## Critical thickness ratio for complete consumption of a film

A film A of initial thickness $h_A$ lies on a layer B of initial thickness $h_B$, which rests on an inert support. The two solids react according to

$$a\,\mathrm{A}+b\,\mathrm{B}\;\longrightarrow\;\sum_j c_j\,\mathrm{P}_j , \tag{1}$$

with positive coefficients, and no product is present at the start. The problems rest on five premises.

1. The layers are planar and laterally uniform and share a fixed area, so every change of volume appears as a change of thickness.
2. Each phase is a pure, stoichiometric, pore-free solid with a constant molar volume $V$, counted per mole of the formula unit written in the reaction.
3. The stack is closed: no matter enters or leaves it, and the support takes no part.
4. Temperature and pressure are constant, and the Gibbs energy is the sum of the bulk contributions of the phases, without interface or strain terms.
5. Atomic transport lets the stack reach the lowest Gibbs energy accessible through the admitted reactions. Reaction (1) is the sole admitted reaction unless a problem adds another.

Amounts $n$ and Gibbs energies $G$ are taken per unit area. A prime marks a final thickness of a reactant, and $r=h_A/h_B$ is the initial thickness ratio.

### Problem 1. Thicknesses during the reaction

Let $\xi$ be the extent of reaction (1) in moles per unit area. Express the thicknesses of A, B and the products through $\xi$, and find the range that $\xi$ can cover.

**Solution.** A layer of thickness $h$ holds a volume $h$ per unit area and therefore an amount $h/V$. The initial amounts are $n_A=h_A/V_A$ and $n_B=h_B/V_B$. At extent $\xi$ the amounts have become $n_A-a\xi$ and $n_B-b\xi$, and $c_j\xi$ of each product has formed. Multiplication by the molar volumes gives the running thicknesses

$$\ell_A=h_A-aV_A\,\xi,\qquad \ell_B=h_B-bV_B\,\xi,\qquad \ell_P=W\xi , \tag{2}$$

where $W=\sum_j c_jV_j$ is the volume of all products per mole of reaction.

No thickness can be negative. The products require $\xi\ge 0$, and each reactant sets an upper bound, namely the extent at which it runs out:

$$\xi_A=\frac{h_A}{aV_A},\qquad \xi_B=\frac{h_B}{bV_B}. \tag{3}$$

The accessible range is $0\le\xi\le\min(\xi_A,\xi_B)$.

### Problem 2. Where the reaction stops

Find the extent that minimises the Gibbs energy. Can A, B and the products coexist in the final state when the reaction Gibbs energy differs from zero?

**Solution.** The chemical potential $\mu$ of a pure solid at fixed temperature and pressure does not depend on its amount. By premise 4,

$$G(\xi)=(n_A-a\xi)\mu_A+(n_B-b\xi)\mu_B+\xi\sum_j c_j\mu_j .$$

The slope is the reaction Gibbs energy,

$$\frac{dG}{d\xi}=\sum_j c_j\mu_j-a\mu_A-b\mu_B=\Delta_rG ,$$

and it is independent of $\xi$. A linear function with nonzero slope has its minimum at an end of its interval. For $\Delta_rG>0$ the minimum lies at $\xi=0$, and the film is stable against the layer with respect to reaction (1). For $\Delta_rG<0$ the Gibbs energy falls until a reactant is used up, at the final extent

$$\xi_f=\min(\xi_A,\xi_B). \tag{4}$$

In neither case do both reactants coexist with the products. From here on $\Delta_rG<0$, and the reaction is called irreversible in the sense of equation (4). The sign of $\Delta_rG$ selects the end point, and its magnitude does not enter $\xi_f$.

### Problem 3. The critical ratio

Find the ratio $r_c$ at which both reactants are just exhausted. Determine which reactant survives on either side of it, and with what thickness.

**Solution.** Both reactants vanish together when $\xi_A=\xi_B$. By equation (3) this means $h_A/(aV_A)=h_B/(bV_B)$, so the critical thickness ratio is

$$\boxed{\;r_c=\left(\frac{h_A}{h_B}\right)_{\!c}=\frac{aV_A}{bV_B}\;} \tag{5}$$

It is the ratio of the volumes of A and B that one mole of reaction consumes. Multiplying reaction (1) by a common factor leaves $a/b$ unchanged. Enlarging a formula unit by a factor multiplies its molar volume and divides its coefficient by that factor. Hence $r_c$ does not depend on how the reaction is written.

For an arbitrary initial ratio, $\xi_A/\xi_B=r/r_c$, and equation (4) becomes

$$\xi_f=\frac{h_B}{bV_B}\,\min\!\left(\frac{r}{r_c},\,1\right). \tag{6}$$

If $r<r_c$, then $\xi_f=\xi_A$, and the consumed thickness of B is $bV_B\xi_A=h_A/r_c$. If $r>r_c$, then $\xi_f=\xi_B$, and the consumed thickness of A is $aV_A\xi_B=r_ch_B$. Both cases are contained in

$$h_A'=\max(h_A-r_ch_B,\;0),\qquad h_B'=\max\!\left(h_B-\frac{h_A}{r_c},\;0\right). \tag{7}$$

| Initial ratio | Exhausted | Final stack on the support |
|---|---|---|
| $r<r_c$ | A | products and B |
| $r=r_c$ | A and B | products alone |
| $r>r_c$ | B | A and products |

The film A is thus completely consumed for $r\le r_c$, and the layer B for $r\ge r_c$.

### Problem 4. Product thickness and height of the stack

Find the final product thickness $h_P$ and the final height $H$ of the stack. Show that, for a fixed initial height $h_A+h_B$, the product is thickest at $r=r_c$.

**Solution.** Equations (2) and (6) give

$$h_P=W\xi_f=\frac{W}{bV_B}\,h_B\,\min\!\left(\frac{r}{r_c},\,1\right). \tag{8}$$

Below the critical ratio this equals $Wh_A/(aV_A)$ and is set by the film. Above it, it equals $Wh_B/(bV_B)$, and further A adds no product.

Let $U=aV_A+bV_B$ be the volume of reactants consumed per mole of reaction. The sum of the three thicknesses in equation (2) is

$$H=h_A+h_B+(W-U)\,\xi_f . \tag{9}$$

The stack shrinks if $W<U$ and swells if $W>U$. The product volumes enter $h_P$ and $H$, but they are absent from $r_c$.

The fraction of the initial height that reacts is $f=U\xi_f/(h_A+h_B)$. With $U=bV_B(1+r_c)$ and $h_A+h_B=h_B(1+r)$,

$$f=\frac{1+r_c}{1+r}\,\min\!\left(\frac{r}{r_c},\,1\right).$$

Its derivative is

$$\frac{df}{dr}=\frac{1+r_c}{r_c(1+r)^2}>0\quad(r<r_c),\qquad \frac{df}{dr}=-\frac{1+r_c}{(1+r)^2}<0\quad(r>r_c).$$

The maximum is therefore $f=1$ at $r=r_c$. Since $h_P=(W/U)\,f\,(h_A+h_B)$, the product thickness at fixed initial height peaks at the same ratio.

### Problem 5. Thickness tolerances

In a batch of stacks, each laterally uniform, the two initial thicknesses deviate independently from nominal values $h_A$ and $h_B$ by fractions up to $\pm\delta_A$ and $\pm\delta_B$, with both bounds below 1. Which nominal $h_A$ leaves at least a thickness $s$ of B in every stack, where $0<s<(1-\delta_B)h_B$? Which leaves some A in every stack?

**Solution.** By equation (7), the least B remains where the thickest film lies on the thinnest layer. The requirement is $(1-\delta_B)h_B-(1+\delta_A)h_A/r_c\ge s$, or

$$h_A\le r_c\,\frac{(1-\delta_B)h_B-s}{1+\delta_A}. \tag{10}$$

The least A remains where the thinnest film lies on the thickest layer. It survives there if $(1-\delta_A)h_A-r_c(1+\delta_B)h_B>0$, or

$$h_A>r_c\,\frac{1+\delta_B}{1-\delta_A}\,h_B . \tag{11}$$

Taking $s\to0$ in equation (10) shows that the tolerances allow either survivor when the nominal ratio lies in the window

$$\frac{1-\delta_B}{1+\delta_A}<\frac{r}{r_c}<\frac{1+\delta_B}{1-\delta_A}.$$

### Problem 6. A second admitted compound

Take reaction (1) as $\mathrm{A}+2\mathrm{B}\to\mathrm{AB_2}$, so that $r_c=V_A/(2V_B)$, and admit also $\mathrm{A}+\mathrm{B}\to\mathrm{AB}$. Let $g_1$ and $g_2$ be the molar Gibbs energies of formation of AB and AB₂ from A and B. Suppose that

$$g_2-g_1<0,\qquad 2g_1-g_2<0, \tag{12}$$

so that $\mathrm{AB}+\mathrm{B}\to\mathrm{AB_2}$ and $\mathrm{A}+\mathrm{AB_2}\to2\,\mathrm{AB}$ both lower the Gibbs energy. Find the final phases as a function of $r$.

**Solution.** Adding the two inequalities gives $g_1<0$, and then $g_2<0$ follows from the first. Let $\xi_1$ and $\xi_2$ be the amounts of AB and AB₂. The unreacted amounts of A and B are

$$u=n_A-\xi_1-\xi_2,\qquad w=n_B-\xi_1-2\xi_2 .$$

Measured from the unreacted stack, the Gibbs energy is $G=g_1\xi_1+g_2\xi_2$. Substitution of $u$ and $w$ confirms three equivalent forms:

$$G=g_2n_A+(-g_2)\,u+(g_1-g_2)\,\xi_1 ,$$

$$G=(2g_1-g_2)n_A+(g_2-g_1)n_B+(g_2-2g_1)\,u+(g_1-g_2)\,w ,$$

$$G=g_1n_B+(-g_1)\,w+(g_2-2g_1)\,\xi_2 .$$

Each form is a constant plus two non-negative amounts with positive coefficients. The state in which those two amounts vanish is the minimum, provided the other two amounts come out non-negative. With $n_A/n_B=r/(2r_c)$, the three forms cover three ranges.

- For $r\le r_c$, the first form gives $u=\xi_1=0$, $\xi_2=n_A$ and $w=n_B-2n_A$. This is the state found in Problem 3.
- For $r_c\le r\le2r_c$, the second form gives $u=w=0$ and

$$\xi_1=2n_A-n_B,\qquad \xi_2=n_B-n_A . \tag{13}$$

- For $r\ge2r_c$, the third form gives $w=\xi_2=0$, $\xi_1=n_B$ and $u=n_A-n_B$.

Layer B still survives for $r<r_c$, but film A now survives for $r>2r_c=V_A/V_B$. The latter threshold is equation (5) applied to the reaction that forms AB. Between the two thresholds both reactants are exhausted, and the two compounds share the stack. The direct change of survivor at a single ratio in Problem 3 thus rests on the premise of a single reaction.

### Problem 7. Cobalt on a thin silicon layer

Cobalt lies on a silicon layer 20 nm thick, carried by an inert support, and reacts by

$$\mathrm{Co}+2\,\mathrm{Si}\longrightarrow\mathrm{CoSi_2}.$$

Treat the stack as a model system obeying premises 1 to 5. Its assumed molar volumes are 6.6 cm³/mol for Co, 12 cm³/mol for Si and 23 cm³/mol for CoSi₂, and its assumed reaction Gibbs energy $g_2$ is −100 kJ/mol. All results below belong to this model.

(a) Find the critical ratio and the critical cobalt thickness.

(b) Find the final stack for the critical film and for films of 4 nm and 8 nm.

(c) Both thicknesses have a tolerance of 5 %. Which nominal cobalt thickness leaves at least 3 nm of silicon in every stack, and which leaves cobalt in every stack?

(d) Admit also CoSi, with an assumed molar volume of 13 cm³/mol and an assumed formation Gibbs energy $g_1$ of −80 kJ/mol. How do the stacks of part (b) change?

**Solution.** (a) The reaction Gibbs energy is negative, so equation (4) applies, with A = Co, B = Si, $a=1$ and $b=2$. Equation (5) reads

$$r_c=\frac{V_{\mathrm{Co}}}{2V_{\mathrm{Si}}},$$

which equals 0.275. Each nanometre of reacting cobalt consumes $1/r_c$ = 3.64 nm of silicon and yields $V_{\mathrm{CoSi_2}}/V_{\mathrm{Co}}$ = 3.48 nm of disilicide. The critical cobalt thickness is $r_ch_{\mathrm{Si}}$ = 5.50 nm.

(b) Here $W=V_{\mathrm{CoSi_2}}$, and $U=V_{\mathrm{Co}}+2V_{\mathrm{Si}}$ = 30.6 cm³/mol. The product occupies 24.8 % less volume than the reactants it replaces, so the stack shrinks. Equations (7) to (9) give the following thicknesses, all in nanometres.

| Initial Co | $r/r_c$ | Co left | CoSi₂ | Si left | Initial height | Final height |
|---|---|---|---|---|---|---|
| 4 | 0.727 | 0 | 13.9 | 5.45 | 24 | 19.4 |
| 5.50 | 1 | 0 | 19.2 | 0 | 25.5 | 19.2 |
| 8 | 1.45 | 2.50 | 19.2 | 0 | 28 | 21.7 |

The thinner film is consumed and leaves silicon. The thicker film exhausts the silicon and leaves cobalt, with the same disilicide thickness as the critical film.

The initial cobalt thickness is varied in the plot, which shows the final thicknesses from equations (7) to (9) for a fixed silicon layer of 20 nm, with CoSi₂ as the only product. The remaining silicon falls linearly to zero at the critical thickness of 5.50 nm, where the stack consists of 19.2 nm of disilicide alone. Beyond this point the disilicide thickness stays constant, and all further cobalt remains unreacted and adds to the height.

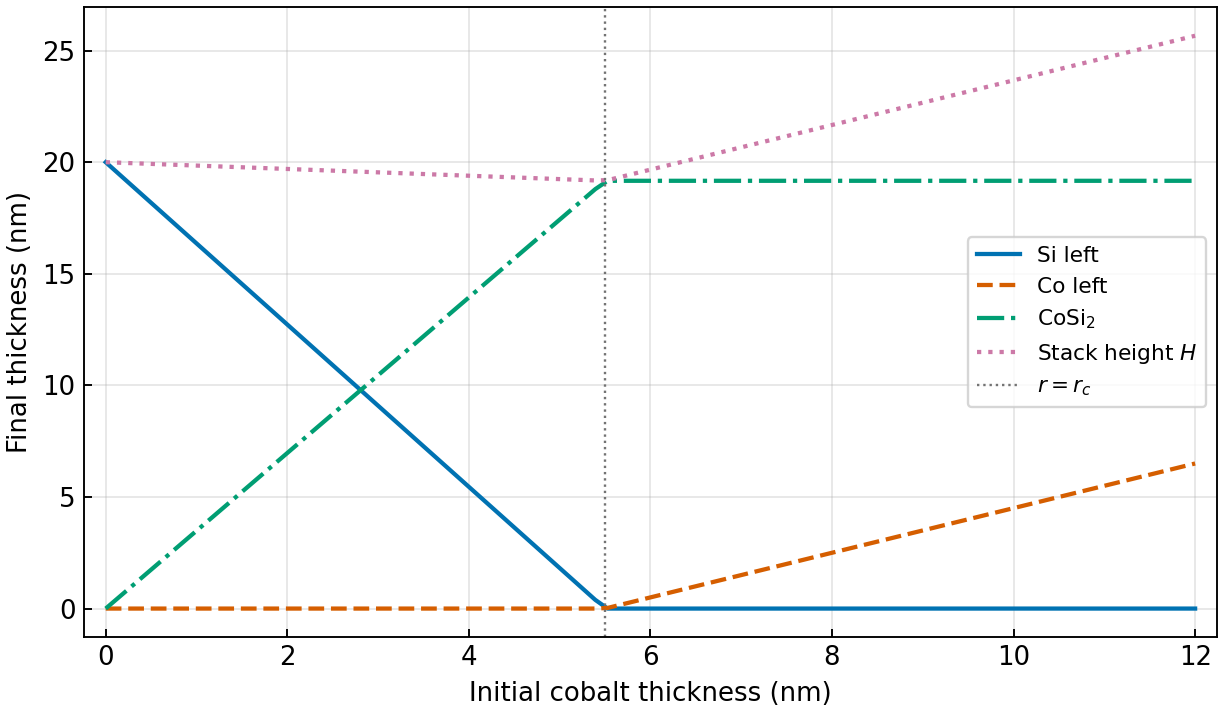

(c) By equation (10), a nominal cobalt thickness of at most 4.19 nm leaves the required silicon in every stack. By equation (11), a nominal thickness above 6.08 nm leaves cobalt in every stack.

(d) The assumed Gibbs energies satisfy the inequalities (12). The first two stacks of the table have $r\le r_c$ and are unchanged. The 8 nm film lies between $r_c$ and $2r_c$, so both elements are exhausted. Multiplying the amounts in equation (13) by the molar volumes gives 9.85 nm of CoSi and 10.5 nm of CoSi₂. Unreacted cobalt now requires a film thicker than $2r_ch_{\mathrm{Si}}$ = 11 nm.

With or without CoSi, silicon survives in the model stack for cobalt films thinner than 5.50 nm and is completely consumed at and above that thickness.